# Choosing the degree of an angular grid for an off-centre Gaussian

A Gaussian $e^{-\alpha|\mathbf r-\mathbf R|^2}$ sits at distance $R$ from a nucleus and must be averaged over a sphere of radius $r$ about that nucleus. How many directions are needed for a relative error below $10^{-7}$?

On the sphere the Gaussian varies as $e^{ku}$, where $k=2\alpha Rr$ and $u$ is the cosine of the angle between $\mathbf r$ and $\mathbf R$. A Lebedev rule of odd degree $L$ integrates every spherical harmonic through $L$. What it first misses is governed by the Legendre moment $i_{L+1}(k)$, where $i_l(k)=\tfrac12\int_{-1}^{1}e^{ku}P_l(u)\,du$. The moments below are exact integrals, divided by the mean $i_0$.

**1. The first marker below the dashed line sets the grid.** In panel (a), the magenta curve crosses $10^{-8}$ near $L=38$. The markers show degrees in a series of tabulated rules, so the choice moves up to $L=41$, with $42^2/3+2=590$ nodes. Find the orange choice in the same way: it needs about a third as many nodes.

**2. The last step buys far more than the first.** Follow the magenta markers downwards. From $L=5$ to $11$ the moment shrinks about fourfold; from $35$ to $41$ it shrinks about two-hundredfold, for 590 nodes instead of 434. The early harmonics are all needed to build the peak of $e^{ku}$, and only beyond them do the moments collapse. If a grid stops on the flat shoulder, a modest increase in degree gains little. Near the dashed line, one more step is a good purchase.

**3. Ten times the $k$ costs less than ten times the nodes.** The teal curve crosses the dashed line near $L=13$, the magenta one near $38$. Since the node number grows essentially as $(L+1)^2$, the cost rises by about $(39/14)^2\approx7.8$. The reason appears when the points are rescaled.

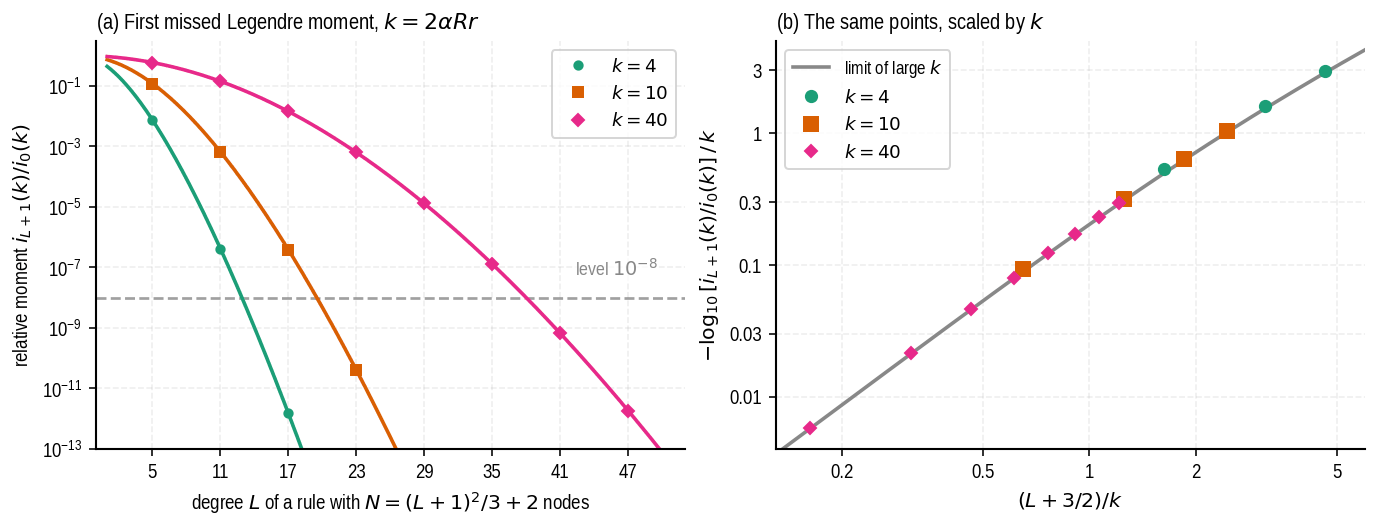

**4. One curve serves all three Gaussians.** In panel (b), the three colours gather along the grey line. For large $k$, the logarithm of the moment is $k$ times a function of $(L+3/2)/k$ alone, so the line can be used for a $k$ that was never plotted. The leftmost teal point lies slightly above it. Higher in this panel means a smaller moment, so there the line errs on the safe side.

**5. The lower left has slope two, and that is the width of a peak.** Between $0.2$ and $0.5$ on the horizontal axis, a factor of 2.5, the grey line rises about sixfold. This is nearly a square law:

$$\frac{i_{L+1}}{i_0}\approx \exp\!\left[-\frac{(L+3/2)^2}{2k}\right].$$

Near its maximum, $e^{ku}$ is a Gaussian patch of angular width about $1/\sqrt k$. Its area on the unit sphere shrinks as $1/k$, so at a fixed relative level the node number tends towards proportionality with $k$. Doubling the exponent $\alpha$ then roughly doubles the angular grid; it does not quadruple it.

**6. The bend at the upper right decides small-$k$ cases.** There the line climbs less steeply than a square, so the moments fall more slowly than the peak-width formula says. For a level of $10^{-8}$, the formula gives

$$L\approx\sqrt{2k\,(8\ln 10)}-\tfrac32 .$$

At $k=40$ this is 36.9, about one degree short of the crossing in panel (a). At $k=4$ it is 10.6, which would select the 50-node rule of degree 11. Look at the teal marker there: it stands well above the dashed line, at about $4\times10^{-7}$. For small $k$, use the full curve.

**7. A moment must be converted into an error.** The first missed term equals the plotted moment times $2L+3$, times the rule's own sum over $P_{L+1}$. With positive weights that add up to one, this sum cannot exceed one in size. For the magenta choice, the marker at $L=41$ reads about $7\times10^{-10}$, so the first missed term is at most $85\times7\times10^{-10}\approx6\times10^{-8}$. Later terms add to this, but they shrink quickly on so steep a part of the curve. The bound can be generous: for the 110-node rule at $k=4$, the actual factor in the worst direction is about 5.6, where the bound allows 37.

**8. Now choose a grid for $k=20$.** This value belongs, for example, to $\alpha=2.5$ bohr$^{-2}$ and $R=r=2$ bohr, a sphere passing through the Gaussian's centre. To reach a moment of $10^{-8}$, enter panel (b) at height $8/20=0.4$. The grey line is met between 1.4 and 1.5, so $L$ lies between 26.5 and 28.5. The next degree in the series is 29, and the grid has $30^2/3+2=302$ nodes.

Because $k$ is proportional to $r$, spheres closer to the nucleus can use smaller grids at the same relative accuracy. In a molecular calculation, the function that divides space among the atoms adds angular structure of its own. Treat 302 as the requirement of the Gaussian alone, and test the next larger rule on the complete integrand.